Notes: recovering a lost charge number and a lost speed of light from two coalescence exponents

Two tables remain from a program that uses a square-root kinetic energy and bare Coulomb potentials, but the input with the nuclear charge number Z and the speed of light c is missing. The tables are made for this exercise and rounded as output is. I want Z and c from them, with bounds on both.

Conventions. I use atomic units, so c = 1/α, where α is the coupling constant that the program used. Lengths are in bohr. The kinetic energy of one electron is √(c²p² + c⁴), with the rest energy included. The nucleus is a fixed point charge. The operator |p| multiplies each Fourier component by the length of its wave vector.

The data

Table A comes from the nodeless s state of a one-electron ion and gives ψ(r) in arbitrary units, to four figures. Table B comes from two electrons with total momentum zero and no nucleus. It gives the spherically symmetric singlet function f of their distance r, also in arbitrary units, to five decimals.

r (bohr) | A: ψ(r) | B: f(r)
10⁻¹² | 6427 | 0.98143
10⁻¹¹ | 1122 | 0.98668
10⁻¹⁰ | 195.8 | 0.99196
10⁻⁹ | 34.18 | 0.99727

I take each entry to be off by at most half a unit of its last digit, and the radii to be free of error.

What the short-range equation looks like

The difference √(c²p² + c⁴) − c|p| lies between 0 and c² for every p. It is bounded, and the energy is a constant, whereas the potentials grow as 1/r. My model for small r therefore drops the bounded terms and keeps

A: c|p|ψ − (Z/r)ψ = 0
B: 2c|p|f + (1/r)f = 0

In B the momenta of the electrons are p and −p, so the kinetic term appears twice. Both equations keep their form when r is rescaled, so I try powers: ψ = r^(−s) and f = r^ν.

The action of |p| on a power

For a spherical function ψ(r) I set u = rψ and continue u to negative argument x as an odd function. Since −Δψ = −u″/r, the operator |p| acts on u as √(−d²/dx²). Its Fourier multiplier is |k| = (−i sgn k)(ik), which is the Hilbert transform of the derivative.

For ψ = r^(−s) with −1 < s < 1, the derivative is u′ = (1−s)|x|^(−s), an even function. Pairing the points y and −y in the Hilbert transform gives, at x = r,

|p| r^(−s) = (1/r) · (1−s)(2r/π) · PV∫₀^∞ y^(−s)/(r² − y²) dy.

I put y = rt and fold the part t > 1 onto t < 1 by replacing t with 1/t. With t = e^(−w), the principal value becomes r^(−s−1) times

∫₀^∞ sinh(sw)/sinh(w) dw = (π/2) tan(πs/2).

The last step expands 1/sinh(w) in exponentials. This leaves the sum of 2s/((2n+1)² − s²) over n = 0, 1, 2, …, which is the partial-fraction series of the tangent. Hence

|p| r^(−s) = (1−s) tan(πs/2) r^(−s−1), for −1 < s < 1.

As a second route, the Fourier transforms of powers give, for 0 < s < 2, the factor 2Γ((s+1)/2)Γ((3−s)/2) / [Γ(1−s/2)Γ(s/2)]. The reflection formula of the gamma function turns it into the same expression, with its limit taken at s = 1.

The two exponent conditions

Inserting the powers gives

A: Zα = G(s), with G(s) = (1−s) tan(πs/2)
B: α/2 = K(ν), with K(ν) = (1+ν) tan(πν/2)

For B I used s = −ν, which turns the factor of |p| into −K(ν). This negative sign balances the repulsion. K rises from 0 without bound as ν goes from 0 to 1, so each α > 0 has one exponent in this range.

The unknowns now separate. The pair exponent yields α alone, the orbital exponent yields the product Zα, and their ratio yields Z. The arbitrary units of the tables drop out, because an exponent is a slope of a logarithm against ln r.

Fitting the slopes

The radii are equally spaced in ln r, with step η = ln 10. For four logarithms y₀ to y₃, the least-squares slope is

slope = [3(y₃ − y₀) + (y₂ − y₁)] / (10η).

If the logarithms have error bounds e₀ to e₃, the slope has the bound [3(e₀ + e₃) + e₁ + e₂]/(10η). To first order, each e is the half unit of the last digit divided by the entry. This is a worst-case bound and needs no assumption about independence.

The results are

s = 0.75809 ± 6.0 × 10⁻⁵
ν = 0.0023178 ± 1.8 × 10⁻⁶

Every fitted logarithm lies within the rounding allowance of its entry, in both tables. The data therefore give me no reason to add a term to either power.

How the errors pass through

Differentiation gives

G′(s) = [π(1−s) − sin πs] / (1 + cos πs)
K′(ν) = [π(1+ν) + sin πν] / (1 + cos πν)

At the fitted exponents, G′ = 0.258 and K′ = 1.58. To first order the error bounds are G′δs for Zα and K′·2δν for α:

Zα = 0.605679 ± 1.5 × 10⁻⁵
α = 0.0072985 ± 5.5 × 10⁻⁶

For the quotient the relative bounds add:

δZ/Z = δ(Zα)/(Zα) + δα/α.

This gives Z = 82.99 ± 0.065. The pair table supplies the larger part: its relative bound is 30 times that of the orbital table.

The interval is shorter than 1 and contains 83. A charge number is an integer, so Z = 83, and the ion is bismuth with one electron.

A shortcut that would have failed

For small ν, the pair condition reduces to ν = α/π. I was tempted to use α = πν directly. That gives Z = 83.18 ± 0.065, an interval that contains no integer. The missing piece is mainly the factor 1 + ν: with tan(πν/2) replaced by πν/2, the condition reads α = πν(1+ν). The leading term is thus too crude for this table, and I keep the full K(ν).

Using the integer to sharpen α

With Z fixed, table A alone gives α = G(s)/Z:

α = 0.0072973 ± 1.9 × 10⁻⁷
c = 1/α = 137.036 ± 0.0035

The bound on α is smaller than the one from the pair table by a factor of 30. The physical fine-structure constant lies inside the new interval, so the tables are compatible with a run at the physical speed of light.

Table B now serves as a check. Solving K(ν) = α/2 with the sharpened α gives ν = 0.0023174, which agrees with the fitted exponent within its bound.

I can also check the dropped mass terms against the potentials at the largest radius. In A the upper bound c² is 2.3 × 10⁻⁷ of Z/r, and in B the upper bound 2c² is 3.8 × 10⁻⁵ of 1/r. Both ratios are smaller still at the other radii.

How close the ion is to collapse

With q = 1−s, the orbital condition is Zα = q cot(πq/2). The derivative G′ is positive for 0 < s < 1, because its numerator is πq − sin πq and its denominator is positive. The coupling Zα = G(s) therefore rises towards its limit 2/π at s = 1.

Kato's inequality ⟨1/r⟩ ≤ (π/2)⟨|p|⟩ has a sharp constant, so c|p| − Z/r is nonnegative up to this coupling. Above it, some trial function has a negative expectation value. Contracting that function by a factor λ multiplies the value by λ, and the energy has no lower bound. The bounded mass term cannot prevent this.

For the sharpened α, the critical charge number is Z_c = 2/(πα) = 87.24. The ratio

Z/Z_c = (π/2)G(s) = 0.95140 ± 2.4 × 10⁻⁵

needs neither α nor Z separately: table A tells how near the ion is to collapse even when the integer is unknown.

The approach to the limit also explains the small error in Zα. For small q, G′ tends to πq/3, which vanishes at the critical coupling. An error in s then has little effect on the inferred coupling. The forward problem has the opposite character, since δs = δ(Zα)/G′. To first order, one more unit of nuclear charge raises s by 0.0283 here, and this response grows without bound as q → 0.

How does the coupling approach its critical value as the orbital exponent grows? The plot shows Zα = G(s), with the fitted exponent s = 0.75809 and the limit 2/π marked. The curve flattens towards the limit, and the ion lies on this flatter part, a little below the critical coupling.

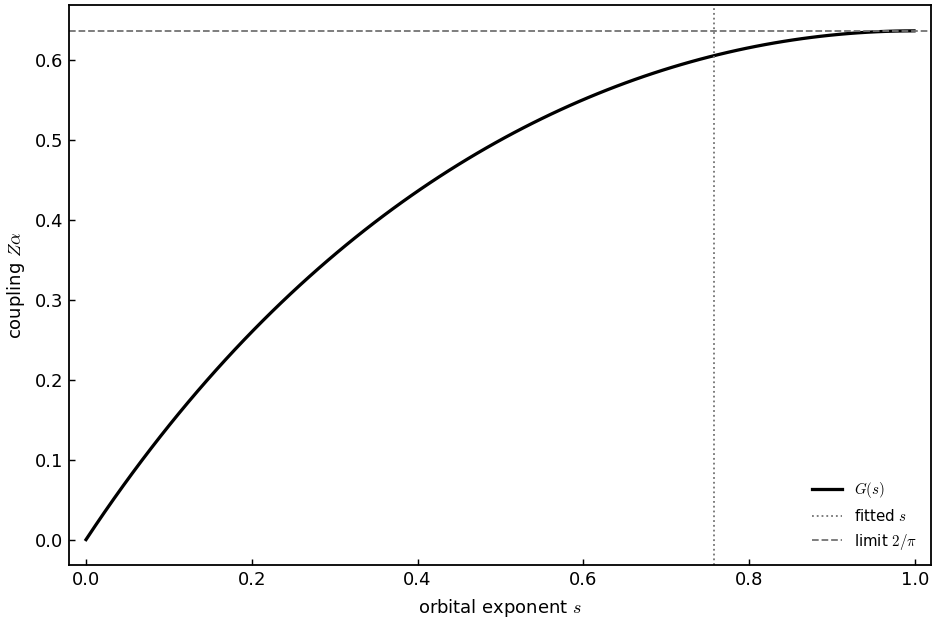

What the pair exponent means for a correlation factor

Since 0 < ν < 1, the model function r^ν vanishes at coalescence and its slope νr^(ν−1) diverges there. A factor 1 + r/2 has the value 1 and the slope 1/2 at the same point, so it cannot reproduce the short-range form of this Hamiltonian. The growth of r^ν is nevertheless slow: over one decade in r it amounts to a factor of 1.0054.

Result of the inversion: Z = 83 and c = 137.036. It rests on bare point-charge potentials, a square-root kinetic energy, radii at which the bounded terms may be dropped, and an integer nuclear charge number.